\subsection*{Does the gain limit for delayed overlay feedback survive if some wafers are measured late?}

I correct each lot's overlay recipe with a deviation $e$ that arrives after five more lots have been exposed. For a delay of $d$ lots I know the limit $0<k<2\sin\frac{\pi}{2(2d+1)}$. It assumes that a lot's readings all arrive together. Mine don't: some wafers come back one lot later. How far does the limit move?

\subsection*{Answer}

It moves down by about 2.8\% if a share $w=0.2$ of the readings is late (an assumed value). Let all wafers of a lot share the same deviation, and let each reading act on arrival, weighted by its share. Then
\begin{equation}
e(t+1)=e(t)-k\left[(1-w)\,e(t-d)+w\,e(t-d-1)\right]+\text{disturbance change}.
\end{equation}
Your assumption is $w=0$. It enters through the bracket, which then has a single term.

\textbf{Where stability ends.} Without the disturbance, $e(t)\propto z^t$ gives
\begin{equation}
z-1=-k\,z^{-d}g(z),\qquad g(z)=1-w+\frac{w}{z}.
\end{equation}
For small $k>0$ one root is near $1-k$ and the others are near 0, so the loop is stable. It stops being so when a root reaches $z=e^{i\theta}$, with $0<\theta\le\pi$ for one of each conjugate pair. Since $z-1=2i\sin(\theta/2)\,e^{i\theta/2}$, modulus and phase require
\begin{equation}
k\,|g|=2\sin\frac{\theta}{2},\qquad \left(d+\tfrac12\right)\theta=\frac{\pi}{2}+\arg g \pmod{2\pi}.
\end{equation}
For $w=0$ the smallest solution is $\theta_0=\pi/(2d+1)$, which gives your limit $k_0=2\sin(\theta_0/2)$.

Can a larger $k$ restore stability? Differentiating the root equation gives
\begin{equation}
\frac{d\ln k}{d\ln z}=d-\frac{z}{1-z}+\frac{w}{w+(1-w)z}.
\end{equation}
On the unit circle the second term contributes $+\frac12$ to the real part. The third contributes at least $-w/(1-2w)$, its value at $z=-1$, and this is no lower than $-\frac12$ for $0\le w\le\frac14$. With $d\ge1$ the real part is positive, so roots cross outward as $k$ grows and never return. For $k\le0$ there is a real root $z\ge1$, so that side is excluded too.

\textbf{The first correction.} To first order in $w$,
\begin{equation}
\arg g=-w\sin\theta_0,\qquad |g|=1-w(1-\cos\theta_0).
\end{equation}
The phase condition shifts $\theta$ by $-2w\sin\theta_0/(2d+1)$. Inserting this in the modulus condition, with $\sin\theta_0\cot(\theta_0/2)=1+\cos\theta_0$, gives
\begin{equation}
k_w\approx k_0\left\{1-w\left[\frac{1+\cos\theta_0}{2d+1}-(1-\cos\theta_0)\right]\right\}.
\end{equation}
The first term in the square bracket is the extra delay, which lowers the limit. The second is the averaging over two lots, which weakens the feedback at $\theta_0$ and raises the limit. For long delay the square bracket tends to $1/d$, which is what replacing $d$ by the mean delay $d+w$ in $\pi/(2d)$ gives to first order.

\textbf{Your queue.} For $d=5$ and $w=0.2$:
\begin{itemize}
\item all readings together: $k_0=0.2846$;
\item first correction: $k_w\approx0.2768$, lower by 2.75\%;
\item modulus and phase conditions solved numerically without expansion: $k_w=0.2764$, lower by 2.88\%.
\end{itemize}
Iterating the loop with $k$ set 1\% below the last value makes the error decay; the same amount above makes it grow. A gain between $k_w$ and $k_0$ therefore passes your original test and still gives an unstable loop.

The gain limit falls almost in a straight line as the share $w$ of late readings grows, shown here for a fixed delay of $d=5$ lots. The first correction lies slightly above the numerical solution, so it overestimates the limit a little more as $w$ increases. The gains that pass your original test but make the loop unstable lie between the numerical curve and the horizontal line at $k_0$.

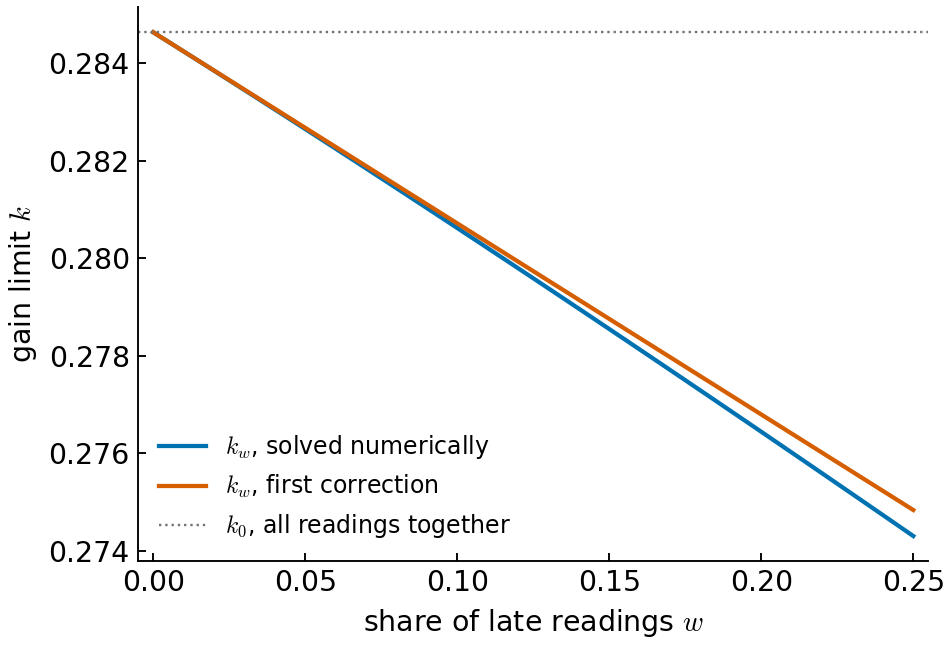

